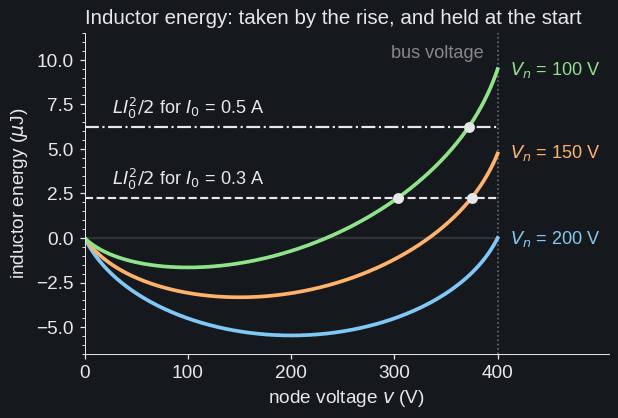

**Examiner:** Two identical transistors sit in series across a 400 V bus, both switched off. The node between them starts at 0 V and must reach the bus voltage, so that the upper transistor can close with no voltage across it. An inductor $L$ feeds the node from a fixed source at $V_n$. This is a model without resistance, with capacitances that vary with voltage. What does the blue curve say?

**Student:** It shows the energy the inductor has given up since the start. Below zero, the inductor has gained energy. It gains until the node reaches $V_n$, where the voltage across the inductor reverses, and then it pays back. Blue ends on the grey line, so the whole rise costs nothing. Any positive starting current will do.

**Examiner:** Now orange, starting with $I_0 = 0.3$ A.

**Student:** The dashed line gives 2.25 µJ at the start. The dip adds about 3.3 µJ, making roughly 5.5. The curve ends near 4.7, so the node arrives.

**Examiner:** Follow orange up from its lowest point. What does the inductor hold where the curve crosses the grey line?

**Student:** Only its starting energy. The gain has been paid back by then, so I counted it twice. The curve is already a running total, and I should compare it directly with the dashed line. They meet at the white dot, before the bus voltage. There the current is zero, and the node turns back.

**Examiner:** And with 0.5 A?

**Student:** The dash-dotted line stays above orange all the way, so the node arrives. The gap at the right edge is what the inductor still holds: $6.25 - 4.7 \approx 1.5$ µJ, about a quarter of the initial energy. Energy goes as current squared, so about half the current is left, 0.25 A.

**Examiner:** Compare the right-hand ends of all three curves.

**Student:** They're evenly spaced, one equal step up for each 50 V taken off $V_n$.

**Examiner:** What physical quantity is that step measuring?

**Student:** Charge. A full rise passes the same total charge through the inductor, whatever $V_n$ is. If the source delivers it at 50 V less, the inductor must supply the difference:

$$\frac{4.7\ \text{µJ}}{50\ \text{V}} \approx 94\ \text{nC}.$$

How the capacitance varies with voltage bends the curves on the way, but only the total charge enters at the end.

**Examiner:** Then what starting current does green need?

**Student:** Its end lies above both white lines, so neither current is enough. Two steps make 9.4 µJ, and scaling from the dash-dotted line gives

$$I_0 \approx 0.5\ \text{A}\times\sqrt{\frac{9.4}{6.25}} \approx 0.61\ \text{A}.$$